\section*{Question: does the oxide on iron stop thickening when oxygen and a diketone vapour act together?}

I have an iron film in a steady flow of oxygen mixed with a fluorinated diketone. The oxygen turns iron into oxide. The diketone binds the metal atoms of the oxide into a volatile chelate, so the oxide is carried off at its outer face, at a constant speed $v$. With the diketone turned off, the oxide thickness follows $x^2=Kt$, and growth gets slower and slower.

With both gases on, does the oxide settle at a fixed thickness? How long does that take from bare metal? And is the final etch rate of the iron set by $K$, by $v$, or by both? My guess was that the oxide chokes the process, so that a small $K$ must mean a slow etch.

\section*{Answer}

The oxide settles at a thickness $x_s$, and the iron then recedes at a speed $u_s$ that does not contain $K$:
\begin{equation}
x_s=\frac{K}{2v},\qquad u_s=\frac{v}{R}.
\label{eq:short}
\end{equation}
Here $R$ is the Pilling--Bedworth ratio, the volume of oxide formed per volume of metal consumed. A small $K$ gives a thin oxide, and the thin oxide passes just enough oxygen to keep up with the removal. The derivation below also gives the time dependence and the total iron loss.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item The film is flat, compact and laterally uniform. Its lateral size is fixed, so the whole volume change on oxidation appears as thickness.
\item Oxygen is the mobile species. It diffuses inward through the oxide with constant diffusivity $D$ and reacts at the metal. The gas holds its concentration at the outer face at $C_0$; the reaction holds it at zero at the metal.
\item Each oxygen atom consumed makes a volume $\Omega$ of oxide. The mobile oxygen is dilute: $\varepsilon=\Omega C_0\ll 1$.
\item The diketone removes oxide at the outer face at a speed $v>0$ that does not depend on $x$. It does not attack the metal, and the products leave without redeposition.
\item Temperature and gas composition are constant, hence so are $K$ and $v$.
\end{enumerate}

The thickness $x$ and the depth $h$ of iron consumed are counted positive, and $h=0$ at $t=0$. With $V_{\mathrm{ox}}$ the molar volume of the oxide, $n$ the number of metal atoms in its formula unit and $V_{\mathrm{m}}$ the molar volume of the metal, $R=V_{\mathrm{ox}}/(nV_{\mathrm{m}})$.

\subsection*{2. The growth term}

In a quasi-steady film the oxygen flux is the same at every depth. By Fick's first law the concentration then falls linearly from $C_0$ to zero, and the flux is $J=DC_0/x$. Multiplying by $\Omega$ gives the oxide thickness formed per unit time:
\begin{equation}
\Omega J=\frac{\Omega D C_0}{x}=\frac{K}{2x},\qquad K=2\Omega D C_0 .
\label{eq:growth}
\end{equation}
This $K$ is the one in your parabolic law: without removal, $dx/dt=K/(2x)$ means $d(x^2)/dt=K$, so $x^2=Kt$ from bare metal.

The quasi-steady step rests on premise 3. The linear profile stores $C_0x/2$ oxygen atoms per area, so storage takes up $C_0\dot x/2$ per unit time. The reaction takes up $(\dot x+v)/\Omega$, since it must supply both the thickening and the removal. For a growing film the ratio of the two is
\begin{equation}
\frac{\varepsilon}{2}\,\frac{\dot x}{\dot x+v}\le\frac{\varepsilon}{2}\ll 1 .
\end{equation}

\subsection*{3. The balance and its fixed point}

Oxide is added at the metal side and taken away at the gas side. The thickness changes by the difference:
\begin{equation}
\frac{dx}{dt}=\frac{K}{2x}-v .
\label{eq:ode}
\end{equation}
Setting the right-hand side to zero gives the single root $x_s=K/(2v)$. With it, \eqref{eq:ode} becomes
\begin{equation}
\frac{dx}{dt}=v\,\frac{x_s-x}{x} .
\label{eq:ode2}
\end{equation}
A film thinner than $x_s$ grows and a thicker one shrinks, so the fixed point is stable. For a small deviation $\delta=x-x_s$, the derivative of the right-hand side of \eqref{eq:ode} at $x_s$ gives
\begin{equation}
\frac{d\delta}{dt}=-\frac{K}{2x_s^2}\,\delta=-\frac{\delta}{\tau},\qquad
\tau=\frac{x_s}{v}=\frac{K}{2v^2}.
\label{eq:tau}
\end{equation}
The time $\tau$ is also the time in which the removal eats through one steady thickness of oxide.

\subsection*{4. The time from bare metal}

The growth rate diverges at $x=0$, so it is convenient to treat $t$ as a function of $x$. Inverting \eqref{eq:ode2} gives an expression that is regular at $x=0$:
\begin{equation}
\frac{dt}{dx}=\frac{1}{v}\,\frac{x}{x_s-x}
=\frac{1}{v}\left(-1+\frac{x_s}{x_s-x}\right).
\label{eq:inverse}
\end{equation}
The second form follows from writing $x=-(x_s-x)+x_s$ in the numerator. Integration from $x=0$ at $t=0$ to some $x<x_s$ yields
\begin{equation}
t=-\frac{1}{v}\left[x+x_s\ln\!\left(1-\frac{x}{x_s}\right)\right].
\label{eq:time}
\end{equation}
The logarithm is negative and outweighs $x$, because the integrand in \eqref{eq:inverse} is positive. As $x\to x_s$ the time diverges: the film approaches $x_s$ from below and does not reach it in finite time.

For a film that starts at $x_0\ne x_s$, integration from $x_0$ gives
\begin{equation}
t=\frac{1}{v}\left[x_0-x+x_s\ln\frac{x_0-x_s}{x-x_s}\right].
\label{eq:preox}
\end{equation}
The argument of the logarithm is positive, since $x$ stays on the same side of $x_s$ as $x_0$. This covers a native or deliberately grown oxide, thicker or thinner than $x_s$.

\subsection*{5. Thickness as a function of time}

Put $\xi=x/x_s$ and $\theta=t/\tau$. Equation \eqref{eq:time} becomes
\begin{equation}
\theta=-\xi-\ln(1-\xi).
\label{eq:scaled}
\end{equation}
With $y=1-\xi$ this reads $\ln y-y=-1-\theta$. Exponentiating and changing the sign gives
\begin{equation}
(-y)\,e^{-y}=-e^{-1-\theta}.
\end{equation}
The Lambert function $W$ is defined by $W(a)e^{W(a)}=a$. Since $0<y\le 1$, the quantity $-y$ lies between $-1$ and $0$, which selects the principal branch $W_0$. Therefore
\begin{equation}
x(t)=x_s\left[1+W_0\!\left(-e^{-1-t/\tau}\right)\right].
\label{eq:lambert}
\end{equation}

Two limits check the result.

\textbf{Early times.} For small $\xi$, $-\xi-\ln(1-\xi)=\xi^2/2+\dots$, so $\theta\simeq\xi^2/2$. In the original variables this is $x^2\simeq 2x_s^2t/\tau=2x_svt=Kt$. The parabolic law returns, because a very thin film grows much faster than it is removed.

\textbf{Late times.} For small $a$, $W_0(a)\simeq a$, hence
\begin{equation}
x_s-x\simeq x_s\,e^{-1-t/\tau}.
\end{equation}
The decay time agrees with \eqref{eq:tau}, and the integration has supplied the prefactor $e^{-1}$.

The plot below shows the scaled thickness $x/x_s$ of an initially bare film against $t/\tau$ on logarithmic axes; in these variables one curve serves for all $K$ and $v$. At early times the full result follows the parabolic law, then it bends away below it and levels off at $x_s$. The parabolic law alone would cross $x_s$ at $t=\tau/2$ and keep rising.

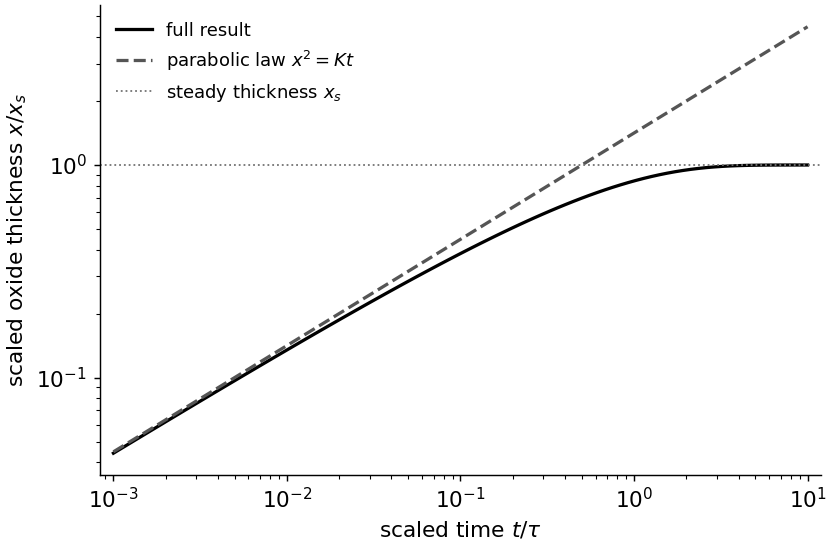

\subsection*{6. How fast the iron recedes}

Oxide is formed at the rate $K/(2x)$, measured as thickness per time. By the definition of $R$, the metal consumed is smaller by the factor $R$ when $R>1$, and in general
\begin{equation}
\frac{dh}{dt}=\frac{1}{R}\,\frac{K}{2x}
=\frac{1}{R}\left(\frac{dx}{dt}+v\right).
\label{eq:recession}
\end{equation}
The second form uses \eqref{eq:ode}. In the steady state $dx/dt=0$, and the recession speed is $v/R$, as stated in \eqref{eq:short}.

This is where the guess about choking fails. At a given thickness, a smaller $K$ does lower the oxygen supply. But the removal then thins the film until the supply again equals $v$. On the way up from bare metal $x<x_s$, so $K/(2x)>v$ and the iron recedes faster than $v/R$. The oxide slows the process down to $v/R$, and no further.

Integrating \eqref{eq:recession} from bare metal gives a volume ledger:
\begin{equation}
h(t)=\frac{x(t)+vt}{R}.
\label{eq:ledger}
\end{equation}
All the oxide ever made is either still on the surface, as $x$, or gone, as $vt$. Inserting $vt$ from \eqref{eq:time} cancels the linear term in $x$:
\begin{equation}
h=-\frac{x_s}{R}\ln\!\left(1-\frac{x}{x_s}\right).
\label{eq:loss}
\end{equation}
At late times $x\to x_s$, and \eqref{eq:ledger} becomes the straight line $h\simeq(x_s+vt)/R$. The start-up from bare metal thus costs an extra depth $x_s/R$ of iron compared with steady etching from $t=0$.

\subsection*{7. Clearing an iron film of finite thickness}

Let the iron have thickness $H$ and lie on a substrate that neither oxidises nor etches. The metal is used up when $h=H$. Solving \eqref{eq:loss} for the oxide thickness at that moment, and \eqref{eq:ledger} for the time, gives
\begin{equation}
x_e=x_s\left(1-e^{-RH/x_s}\right),\qquad
t_e=\frac{RH-x_e}{v}.
\label{eq:end}
\end{equation}
From then on no oxide forms, and the remaining $x_e$ goes at speed $v$ in a time $x_e/v$. The total is
\begin{equation}
t_c=t_e+\frac{x_e}{v}=\frac{RH}{v}.
\label{eq:clear}
\end{equation}
The growth constant has dropped out again. In this model an oxide is present from the first instant to the last, so the removal runs without a break through the total oxide thickness $RH$.

\subsection*{8. What the transport premises contribute}

\textbf{Drift of the oxide.} In the steady state the oxide itself moves from the metal to the outer face at speed $v$ and carries mobile oxygen with it. Measure the depth $z$ from the outer face inward. The total flux of mobile oxygen, diffusion plus drift, must equal the consumption $v/\Omega$:
\begin{equation}
-D\frac{dc}{dz}-vc=\frac{v}{\Omega}.
\end{equation}
With $c(0)=C_0$ the solution is
\begin{equation}
c(z)=\left(C_0+\frac1\Omega\right)e^{-vz/D}-\frac1\Omega .
\end{equation}
The metal lies where $c=0$, which gives the steady thickness with drift,
\begin{equation}
x_s^{\mathrm{drift}}=\frac{D}{v}\ln(1+\varepsilon)
=x_s\,\frac{\ln(1+\varepsilon)}{\varepsilon}.
\label{eq:drift}
\end{equation}
The last step uses $K=2D\varepsilon$. For $\varepsilon\to0$ the factor tends to 1 and \eqref{eq:short} is recovered. The steady recession speed stays $v/R$, since it follows from the volume balance alone.

\textbf{A finite reaction rate at the metal.} Suppose the interface consumes oxygen at the rate $k_ic_i$, where $c_i$ is the concentration there. Equating this to the diffusion flux $D(C_0-c_i)/x$ and eliminating $c_i$ gives
\begin{equation}
\Omega J=\frac{\Omega C_0}{x/D+1/k_i}=\frac{K}{2(x+\ell)},\qquad \ell=\frac{D}{k_i}.
\label{eq:interface}
\end{equation}
The steady thickness becomes $K/(2v)-\ell$. Results \eqref{eq:short} to \eqref{eq:clear} therefore belong to the limit $\ell\to0$ of premise 2. If $\ell\ge K/(2v)$, there is no steady film of positive thickness: the removal then outruns the oxidation at every $x>0$.

\subsection*{9. Numbers for a model iron film}

Take an iron film of thickness $H=$ 20 nm, initially bare, in the mixed gas. The model parameters are assumed, not measured for iron: $K=$ 0.5 nm$^2$/s, $v=$ 0.05 nm/s and $R=$ 2.1. The results are those of the model.

The steady oxide thickness is
\[
x_s=\frac{K}{2v}=\text{5 nm},
\]
and the relaxation time is $\tau=x_s/v=$ 100 s. The steady recession speed of the iron is
\[
u_s=\frac{v}{R}=\text{0.0238 nm/s}.
\]

The approach to the steady state follows from \eqref{eq:time}, \eqref{eq:loss} and \eqref{eq:recession}:

\begin{center}
\begin{tabular}{ccccc}
$x/x_s$ & $x$ (nm) & $t$ (s) & $h$ (nm) & $dh/dt$ (nm/s)\\
\hline
0.50 & 2.50 & 19.3 & 1.65 & 0.0476\\
0.90 & 4.50 & 140 & 5.48 & 0.0265\\
0.99 & 4.95 & 362 & 11.0 & 0.0241
\end{tabular}
\end{center}

The recession speed falls towards $u_s$ from above, as section 6 requires. The start-up costs an extra iron depth $x_s/R=$ 2.38 nm.

By \eqref{eq:end} the iron is used up after $t_e=$ 740 s, with $x_e=$ 5.00 nm of oxide left. Removing that oxide takes another 100 s, so the surface is clear after
\[
t_c=\frac{RH}{v}=\text{840 s}.
\]

For an assumed mobile-oxygen fraction $\varepsilon=$ 0.01, the drift factor in \eqref{eq:drift} is 0.995, which changes the steady thickness to 4.98 nm and leaves $u_s$ as it is.

So, for your three questions: the oxide does settle, at $K/(2v)$; the approach takes a time of order $K/(2v^2)$, with \eqref{eq:time} giving the full course; and the final etch rate of the iron is $v/R$, set by the chelation and the volume ratio.